# Plan: check a transistor's swing with a capacitor

The gate voltage needed for a tenfold rise in current is a transport measurement. Part of that voltage charges the channel, so a capacitance measurement should predict it. The curves are for a model ballistic 2D channel at 300 K under saturating drain bias, with round parameters rather than those of a particular compound.

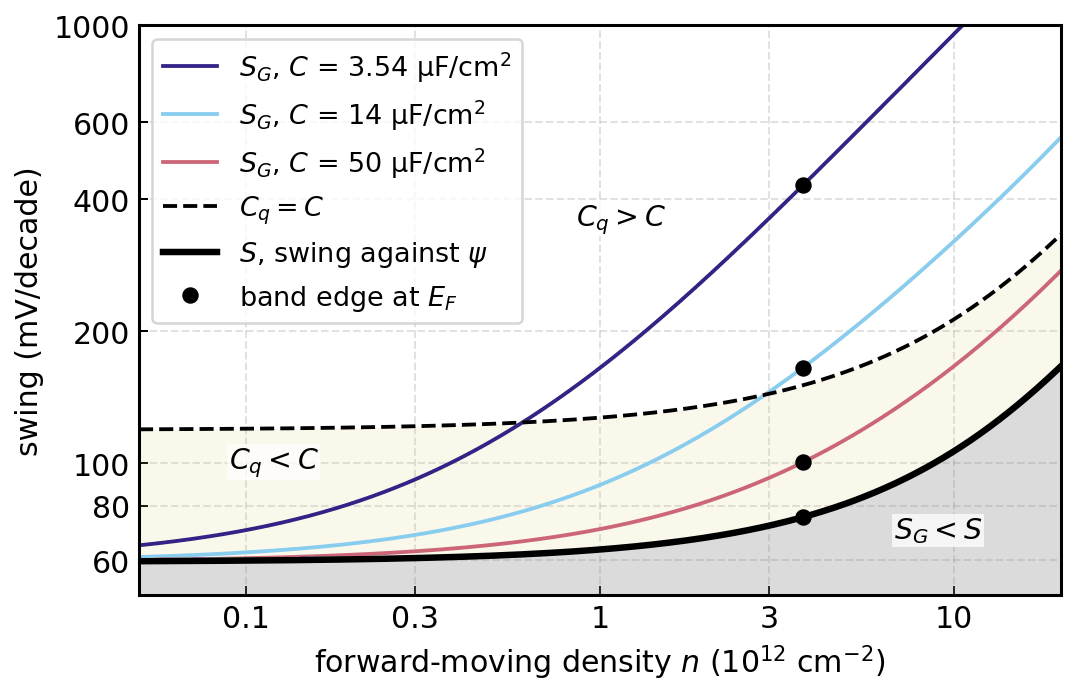

Follow the dark blue curve to the dashed line. There the channel's quantum capacitance $C_q$ equals the insulator capacitance $C$, and the gate swing $S_G$ is twice the swing $S$ against the barrier potential $\psi$. Read off the density $n$.

**Capacitor.** Build a large-area capacitor from the same layer and insulator. Without drain bias, backward-moving states fill too, so the target is a total density of $2n$, found by integrating capacitance over gate voltage. The quantum capacitance is then $2C$, and in series with the insulator the prediction is

$$\frac{C\cdot 2C}{C+2C}=\frac{2}{3}C\approx 2.36\ \mu\text{F/cm}^2.$$

**Transistor.** Calculate the ballistic current at $n$, then measure the saturated gate swing at that current. Compare it with the height of the crossing.

**Decision.** If only the capacitor agrees, keep the charging model. At this low filling it barely tests the band mass, which the calculated current needs; check that next, then scattering, contact resistance and the drain's pull on the barrier. If the capacitor disagrees, check the insulator and traps first.